\textbf{Student:} A state-interaction matrix built from one p shell keeps its spin-free trace. Why trust a second-order formula that moves the centre of gravity?

\textbf{Lecturer:} Start from the premises. One p electron has $H=H_0+\xi(r)\,\mathbf l\cdot\mathbf s$, with $H_0$ fixed, central and spin-free, $\xi$ bounded, and angular momenta in units of $\hbar$. The eigenvalue of $\mathbf l\cdot\mathbf s$ is $\lambda=-1$ for $j=1/2$ and $\lambda=1/2$ for $j=3/2$. The real, orthonormal radial p functions of $H_0$ have distinct energies $e_k$ and elements $\zeta_{km}=\langle k|\xi|m\rangle$. For the valence shell $n$ write $\zeta=\zeta_{nn}$. The other shells define the vector $b_k=\zeta_{kn}$, the matrix $Z_{km}=\zeta_{km}$ and the diagonal matrix $D_{kk}=e_k-e_n$.

With valence amplitude 1, their amplitudes $c$ and the shift $\delta=E-e_n$ obey $\delta=\lambda\zeta+\lambda b^Tc$ and $(D+\lambda Z-\delta)c=-\lambda b$. Hence
\begin{equation}
\delta=\lambda\zeta-\lambda^2\,b^T(D+\lambda Z-\delta)^{-1}b .
\label{eq:shift}
\end{equation}

\textbf{Student:} That is no second-order formula. What do you assume next?

\textbf{Lecturer:} Spin-free gaps: I replace the bracket by $D$. The last term becomes $-\lambda^2X$, with
\begin{equation}
X=\sum_{k\ne n}\frac{\zeta_{kn}^2}{e_k-e_n},
\end{equation}
giving $-X$ for $j=1/2$ and $-X/4$ for $j=3/2$. The splitting $S=\delta_{3/2}-\delta_{1/2}$ becomes $3\zeta/2+3X/4$, and the centre of gravity $C=(\delta_{1/2}+2\delta_{3/2})/3$ becomes $-X/2$. The valence-only matrix omits $b$, so it gives $C=0$.

\textbf{Student:} But spin-orbit coupling changes those gaps. You keep it upstairs and drop it downstairs!

\textbf{Lecturer:} Then restore it. For $\|D^{-1}(\lambda Z-\delta)\|<1$, the inverse in (\ref{eq:shift}) expands as $D^{-1}-D^{-1}(\lambda Z-\delta)D^{-1}+\cdots$. Inserting $\delta=\lambda\zeta$ there gives, through third order in $\xi$,
\begin{equation}
\delta=\lambda\zeta-\lambda^2X+\lambda^3Y,\qquad Y=u^T(Z-\zeta)u,\qquad u=D^{-1}b,
\end{equation}
and therefore
\begin{equation}
S=\tfrac32\zeta+\tfrac34X+\tfrac98Y,\qquad C=-\tfrac12X-\tfrac14Y .
\end{equation}
So $Y$ is negative when the mean of $\xi$ in the admixed function $u$ lies below $\zeta$, and positive when it lies above.

\textbf{Student:} Does that matter for In 5p or Tl 6p?

\textbf{Lecturer:} Represent each by a model with one extra shell, at a gap $\Delta$ and with diagonal element $\zeta'$. Then $X=b^2/\Delta$ and $Y=X(\zeta'-\zeta)/\Delta$. Assume $\zeta=0.2$~eV for ``In'' and $0.6$~eV for ``Tl'', and for both $\Delta=4$~eV, $b=0.4\,\zeta$ and $\zeta'=0.2\,\zeta$. The results, including the sign of $Y$, belong to these models.

\textbf{Student:} And if the fourth order undoes your correction?

\textbf{Lecturer:} Diagonalise the two-shell matrix. Its lower root is
\begin{equation}
\delta=\lambda\zeta+\tfrac12\Bigl(G-\sqrt{G^2+4\lambda^2b^2}\Bigr),\qquad G=\Delta+\lambda(\zeta'-\zeta).
\label{eq:root}
\end{equation}
In meV:

\begin{center}
\begin{tabular}{lrr}
 & ``In'' 5p & ``Tl'' 6p\\
\hline
$3X/4$ & $1.200$ & $10.800$\\
$9Y/8$ & $-0.072$ & $-1.944$\\
$S-3\zeta/2$ from (\ref{eq:root}) & $1.130$ & $8.995$\\
\hline
$-X/2$ & $-0.800$ & $-7.200$\\
$-Y/4$ & $0.016$ & $0.432$\\
$C$ from (\ref{eq:root}) & $-0.785$ & $-6.824$
\end{tabular}
\end{center}

In all four cases, including $Y$ leaves less than a fifth of the second-order error. It removes 6.0\% of the relaxation term $3X/4$ for ``In'' and 18\% for ``Tl''. For the centre of gravity the fractions are a third as large, 2.0\% and 6.0\%.

\textbf{Student:} Could stronger coupling bring the centre of gravity back to zero?

\textbf{Lecturer:} Not in this model. For $b\ne0$ the square root in (\ref{eq:root}) exceeds $G$, so both levels lie below their valence-only positions and $C<0$.

The exact curve for $C$ sinks ever further below zero as $\zeta$ grows, while that for $S-3\zeta/2$ rises. Both are drawn from (\ref{eq:root}) beside their second- and third-order forms, at fixed $\Delta=4$~eV, $b=0.4\,\zeta$ and $\zeta'=0.2\,\zeta$. Second order overestimates the size of both shifts; including $Y$ overcorrects, but stays closer to the exact result over the whole range shown.

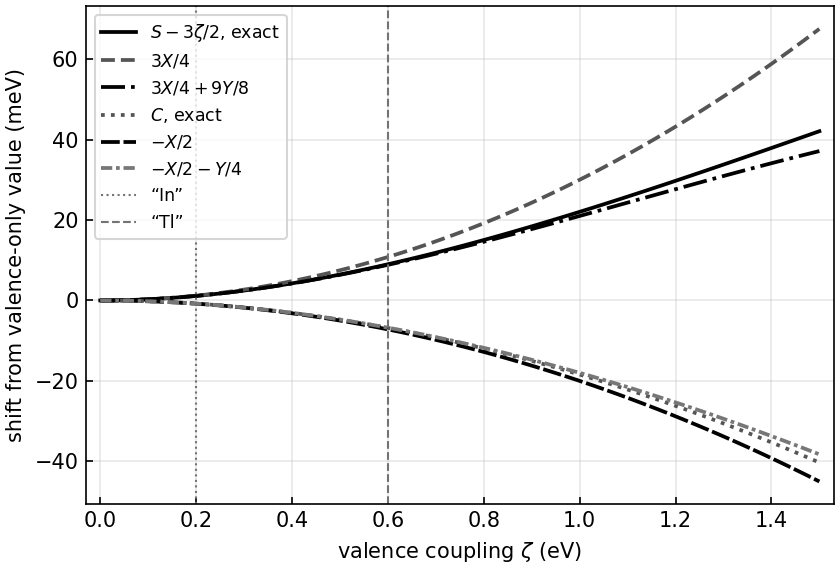

